\section*{Critical trench width for a half-space pad to touch the floor}

\subsection*{Statement}

A polishing pad is modelled as an elastic half-space with Young's modulus $E$ and Poisson's ratio $\nu$. It is pressed against a rigid, frictionless flat that contains one long trench of width $w$ and depth $h$. Far from the trench the contact pressure is $P_0$. With the plane-strain modulus
\begin{equation}
E^*=\frac{E}{1-\nu^2},
\label{eq:estar}
\end{equation}
the pad surface sags into the trench by
\begin{equation}
s(x)=\frac{2P_0}{E^*}\sqrt{\frac{w^2}{4}-x^2},\qquad |x|\le \frac{w}{2},
\label{eq:profile}
\end{equation}
where $x$ is measured across the trench from its centre line. The largest sag lies at the centre:
\begin{equation}
s(0)=\frac{P_0w}{E^*}.
\label{eq:sag}
\end{equation}
The pad reaches the floor when $s(0)=h$, which defines the critical width
\begin{equation}
w_c=\frac{E^*h}{P_0}.
\label{eq:wc}
\end{equation}

For $w<w_c$ the pad stays clear of the floor. At $w=w_c$ it meets the floor along the centre line, with zero contact force. For $w>w_c$ the profile (\ref{eq:profile}) would pass through the floor, so the floor must carry part of the load.

\subsection*{Conventions}

The half-width is $a=w/2$. The pad occupies $z>0$, the flat lies at $z=0$, and the trench floor lies at $z=-h$. The trench runs along $y$, and the deformation it causes is plane strain in the $xz$ plane. Tensile stress is positive, so a contact pressure $p$ means $\sigma_{zz}=-p$ at $z=0$. The sag $s=-u_z(x,0)$ is positive towards the floor and is measured from the plane of the flat.

\subsection*{Worked case: a millimetre-wide cavity}

A long MEMS cavity is 1 mm wide and 2 $\mu$m deep. The pressure is 30 kPa. The model pad has an assumed Young's modulus of 10 MPa and an assumed Poisson's ratio of 0.3. Equation (\ref{eq:estar}) gives $E^*=11.0$ MPa, and equation (\ref{eq:wc}) gives
\begin{equation}
w_c=0.733\ \mathrm{mm}.
\end{equation}
The cavity is wider than this, so the model pad touches its floor. Solved for pressure at fixed width, the same condition reads $P_c=E^*h/w$, which is 22.0 kPa for this cavity. Below that pressure the floor is untouched.

At 10 kPa and 20 kPa the model pad stays clear of the cavity floor, whereas at $P_c$ it just meets the floor along the centre line. The curves show the pad surface $z=-s(x)$ from equation (\ref{eq:profile}), with the cavity width fixed at 1 mm and the depth at 2 $\mu$m.

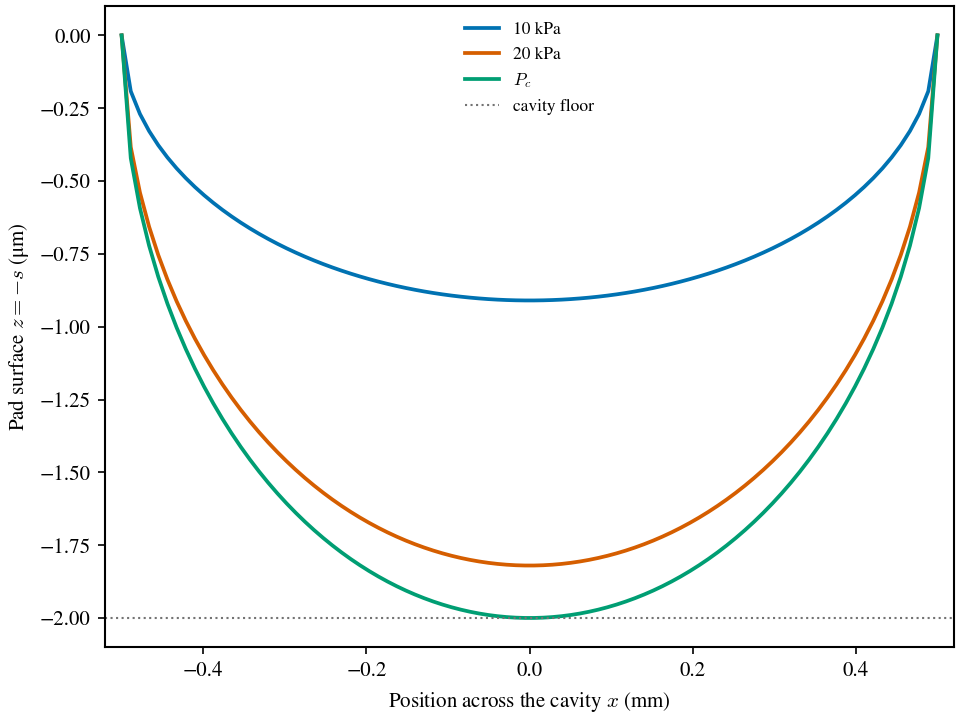

The critical width is inversely proportional to pressure. For the same depth and the same model pad:

\begin{center}
\begin{tabular}{cc}
\hline
$P_0$ (kPa) & $w_c$ (mm)\\
\hline
10 & 2.20\\
20 & 1.10\\
40 & 0.549\\
\hline
\end{tabular}
\end{center}

The cavity is narrower than $w_c$ in the first two rows and wider in the third.

The result also fixes when floor removal begins. Let the removal rate follow Preston's law, in which it is proportional to the local pad pressure, and let the surrounding surface stay flat as it wears. While the floor is untouched its removal rate is zero, and the step height falls by the thickness removed from the surrounding surface. Contact begins when the step height has fallen to $P_0w/E^*$. The thickness removed before contact is therefore
\begin{equation}
\Delta h=h-\frac{P_0w}{E^*},\qquad w<w_c.
\end{equation}
At 20 kPa the cavity reaches floor contact at a step height of 1.82 $\mu$m, after a removal of 0.180 $\mu$m.

\subsection*{First derivation: a harmonic function in the pad}

\paragraph{Splitting the problem.}
Without a trench, the pad is in a uniform state with $\sigma_{zz}=-P_0$, $\sigma_{xz}=0$ and a flat surface. The trench adds a disturbance. Inside the trench the total normal stress must vanish, so the disturbance has to supply $+P_0$. Outside, the surface must remain on the flat. The disturbance therefore obeys
\begin{equation}
\sigma_{zz}=P_0\quad(|x|<a),\qquad u_z=0\quad(|x|>a),\qquad \sigma_{xz}=0\quad(\mathrm{all}\ x)
\label{eq:bc}
\end{equation}
at $z=0$, and it decays far from the trench.

\paragraph{A shear-free representation.}
Let $\phi(x,z)$ be harmonic, let subscripts on $\phi$ denote derivatives, and let $G=E/[2(1+\nu)]$. Take
\begin{equation}
2Gu_x=(1-2\nu)\phi_x+z\phi_{xz},\qquad
2Gu_z=-2(1-\nu)\phi_z+z\phi_{zz}.
\label{eq:disp}
\end{equation}
Since $\phi_{xx}=-\phi_{zz}$, the divergence is
\begin{equation}
2G\,\nabla\!\cdot\mathbf u=-2(1-2\nu)\phi_{zz}.
\end{equation}
For any harmonic $f$, $\nabla^2(zf)=2f_z$. Hence $2G\nabla^2\mathbf u=2\nabla\phi_{zz}$, and the equilibrium equation
\begin{equation}
\nabla^2\mathbf u+\frac{1}{1-2\nu}\nabla(\nabla\!\cdot\mathbf u)=0
\end{equation}
is satisfied. Hooke's law applied to (\ref{eq:disp}) gives
\begin{equation}
\sigma_{xz}=z\phi_{xzz},\qquad \sigma_{zz}=-\phi_{zz}+z\phi_{zzz}.
\end{equation}
The surface $z=0$ is free of shear, as required. With $\psi=\phi_z$ and $(1-\nu)/G=2/E^*$, the remaining surface quantities are
\begin{equation}
\sigma_{zz}=-\psi_z,\qquad s=-u_z=\frac{2\psi}{E^*}\qquad(z=0).
\label{eq:surface}
\end{equation}

\paragraph{Solving for the harmonic function.}
Conditions (\ref{eq:bc}) become
\begin{equation}
\psi_z=-P_0\quad(|x|<a),\qquad \psi=0\quad(|x|>a).
\label{eq:mixed}
\end{equation}
Write $\zeta=x+iz$ and consider
\begin{equation}
\psi=P_0\,\mathrm{Im}\left[\sqrt{\zeta^2-a^2}-\zeta\right],
\label{eq:psi}
\end{equation}
with the branch of the root that approaches $\zeta$ at large $|\zeta|$ in the upper half-plane. As the imaginary part of an analytic function, $\psi$ is harmonic for $z>0$. The bracket behaves as $-a^2/(2\zeta)$ at large $|\zeta|$, so $\psi$ decays.

On $z=0$ with $|x|>a$, the bracket is real and $\psi=0$. On $|x|<a$ the root equals $i\sqrt{a^2-x^2}$, so $\psi=P_0\sqrt{a^2-x^2}$. The normal derivative follows from $\partial_z\,\mathrm{Im}f=\mathrm{Re}f'$:
\begin{equation}
\psi_z=P_0\,\mathrm{Re}\left[\frac{\zeta}{\sqrt{\zeta^2-a^2}}-1\right].
\end{equation}
For $|x|<a$ the fraction is imaginary on the surface, which leaves $\psi_z=-P_0$. Both parts of (\ref{eq:mixed}) hold. Equation (\ref{eq:surface}) then gives
\begin{equation}
s(x)=\frac{2P_0}{E^*}\sqrt{a^2-x^2},
\end{equation}
which is (\ref{eq:profile}).

\paragraph{Checking the contact.}
The total pressure on the flat is $P_0+\psi_z$, or
\begin{equation}
p(x)=\frac{P_0|x|}{\sqrt{x^2-a^2}},\qquad |x|>a.
\label{eq:pressure}
\end{equation}
It is positive everywhere on the flat, so the pad does not need to be held down and the assumed contact region is consistent. The excess load on the flat is
\begin{equation}
2\int_a^\infty\left(\frac{P_0x}{\sqrt{x^2-a^2}}-P_0\right)dx=2aP_0=P_0w.
\end{equation}
This equals the load that the trench fails to carry. Since $s$ is largest at $x=0$, first floor contact requires $2P_0a/E^*=h$. Substituting $a=w/2$ gives $w_c=E^*h/P_0$.

\subsection*{Second derivation: minimum potential energy}

\paragraph{Stiffness of the surface.}
This route starts from the response of the pad to a sinusoidal pressure $P\cos kx$, with $k>0$. The Airy stress function
\begin{equation}
A=\frac{P}{k^2}(1+kz)e^{-kz}\cos kx
\end{equation}
is biharmonic and gives
\begin{equation}
\sigma_{zz}=A_{xx}=-P(1+kz)e^{-kz}\cos kx,\qquad
\sigma_{xx}=A_{zz}=-P(1-kz)e^{-kz}\cos kx.
\end{equation}
The shear stress $-A_{xz}=-Pkz\,e^{-kz}\sin kx$ vanishes at the surface. In plane strain,
\begin{equation}
\frac{\partial u_z}{\partial z}=\frac{1}{E^*}\left(\sigma_{zz}-\frac{\nu}{1-\nu}\sigma_{xx}\right).
\end{equation}
Integration from the surface to infinite depth, where $u_z=0$, gives
\begin{equation}
u_z(x,0)=\frac{2P}{kE^*}\cos kx.
\label{eq:mode}
\end{equation}
The $\sigma_{xx}$ term drops out because $\int_0^\infty(1-kz)e^{-kz}dz=0$.

Define $\hat s(k)=\int s(x)e^{-ikx}dx$. By (\ref{eq:mode}), holding a sag $s$ takes a tensile surface traction $t$ with $\hat t=E^*|k|\hat s/2$. The stored energy per unit trench length is half the work $\int ts\,dx$. Parseval's theorem turns it into
\begin{equation}
U=\frac{E^*}{4\pi}\int_0^\infty k\,|\hat s(k)|^2\,dk.
\label{eq:U}
\end{equation}

\paragraph{The energy to be minimised.}
Start again from the uniform state, and let the remote boundary keep the loads of that state. When the surface sags by $s$, the energy that is linear in the added displacement comes from the surface pressure alone: the remote part is cancelled by the potential of the remote loads. The change in potential energy is
\begin{equation}
\Pi=U-P_0\int_{-a}^{a}s\,dx,
\label{eq:Pi}
\end{equation}
for sags that vanish on the flat. The tangential surface displacement is free, and minimising over it makes the surface shear vanish, which is the condition under which $U$ was found.

The quadratic part of $\Pi$ is positive for every nonzero $s$, so the minimiser is unique. Reflection $x\to-x$ leaves $\Pi$ unchanged, so the minimiser is even. Put $x=a\cos\theta$ and expand
\begin{equation}
s=\sum_{n\ \mathrm{odd}}b_n\sin n\theta,\qquad 0\le\theta\le\pi.
\end{equation}
Odd $n$ gives the even functions of $x$, and every term vanishes at the trench edges.

\paragraph{Diagonalising the energy.}
Integration by parts in $\hat s$, followed by Bessel's integral for $J_n$, gives
\begin{equation}
\hat s(k)=\frac{\pi}{k}\sum_{n\ \mathrm{odd}}(-1)^{(n-1)/2}\,n\,b_nJ_n(ka).
\end{equation}
For odd $n$ and $m$, the Weber--Schafheitlin integral is
\begin{equation}
\int_0^\infty J_n(q)J_m(q)\frac{dq}{q}=\frac{\delta_{nm}}{2n}.
\label{eq:orth}
\end{equation}
All cross terms in (\ref{eq:U}) vanish. What remains is
\begin{equation}
U=\frac{\pi E^*}{8}\sum_{n\ \mathrm{odd}}n\,b_n^2.
\end{equation}
The load term contains the first coefficient alone, since
\begin{equation}
\int_{-a}^{a}s\,dx=a\int_0^\pi s\sin\theta\,d\theta=\frac{\pi a}{2}b_1.
\end{equation}
Therefore
\begin{equation}
\Pi=\frac{\pi E^*}{8}\sum_{n\ \mathrm{odd}}n\,b_n^2-\frac{\pi aP_0}{2}b_1.
\end{equation}
Setting each derivative to zero yields
\begin{equation}
b_1=\frac{2P_0a}{E^*},\qquad b_3=b_5=\cdots=0.
\end{equation}
Since $\sin\theta=\sqrt{1-x^2/a^2}$, this is again the profile (\ref{eq:profile}). At the centre $\theta=\pi/2$ and $s(0)=b_1=P_0w/E^*$. Equating this to $h$ gives (\ref{eq:wc}).

\paragraph{Allowing the pad to lift.}
The minimisation held the pad on the flat. A real contact also permits lifting, $s\le0$ for $|x|>a$, so the pressure must be checked. It is $p=P_0-t$, and the transform of the solution gives
\begin{equation}
p(x)=P_0-P_0a\int_0^\infty J_1(ka)\cos kx\,dk.
\label{eq:pint}
\end{equation}
The integral follows from the Laplace transform
\begin{equation}
\int_0^\infty J_1(ka)e^{-k\lambda}dk=\frac1a\left(1-\frac{\lambda}{\sqrt{\lambda^2+a^2}}\right),\qquad \mathrm{Re}\,\lambda>0,
\end{equation}
by letting $\lambda\to i|x|$ and taking the real part. For $|x|<a$ it equals $1/a$, so $p=0$ in the trench. For $|x|>a$ it equals $(1-|x|/\sqrt{x^2-a^2})/a$, so $p=P_0|x|/\sqrt{x^2-a^2}>0$. A small permitted change $\delta s$ alters the energy to first order by
\begin{equation}
\delta\Pi=-\int p\,\delta s\,dx\ge0,
\end{equation}
because $p=0$ in the trench and $\delta s\le0$ on the flat. As $\Pi$ is convex, lifting cannot lower the energy, and the solution stands.

\subsection*{What each route assumes}

\paragraph{Both routes.}
The pad is homogeneous, isotropic and linearly elastic, and it fills a half-space. The trench is long and isolated, the flat is rigid and frictionless, and the load is static. Boundary conditions are imposed on the undeformed plane $z=0$, and the trench walls exert no force on the pad. Until first contact, the trench region carries no pressure.

Imposing the conditions on $z=0$ presumes small surface slopes. From (\ref{eq:profile}), the slope has magnitude 1 at
\begin{equation}
|x|=\frac{a}{\sqrt{1+4P_0^2/E^{*2}}}.
\end{equation}
Between this position and the edge the calculated slope exceeds 1, and the small-slope premise is not met. For the model pad at 30 kPa and $w=w_c$, each such strip is 5.46 nm wide.

\paragraph{The harmonic-function route.}
It assumes that the disturbance decays at large distance and has finite strain energy. The second condition excludes added solutions with unbounded displacement at the edges. The contact region is assumed at the start and confirmed by the positive pressure (\ref{eq:pressure}). The route uses local equilibrium throughout the pad and needs no energy principle.

\paragraph{The energy route.}
It assumes sags of finite energy that can be expanded in the sine series, and remote loads that stay fixed while the surface sags. It uses superposition of sinusoidal surface responses, Parseval's theorem and the principle of minimum potential energy. The contact region is confirmed by the inequality for $\delta\Pi$. The route needs neither the harmonic representation (\ref{eq:disp}) nor the complex function (\ref{eq:psi}).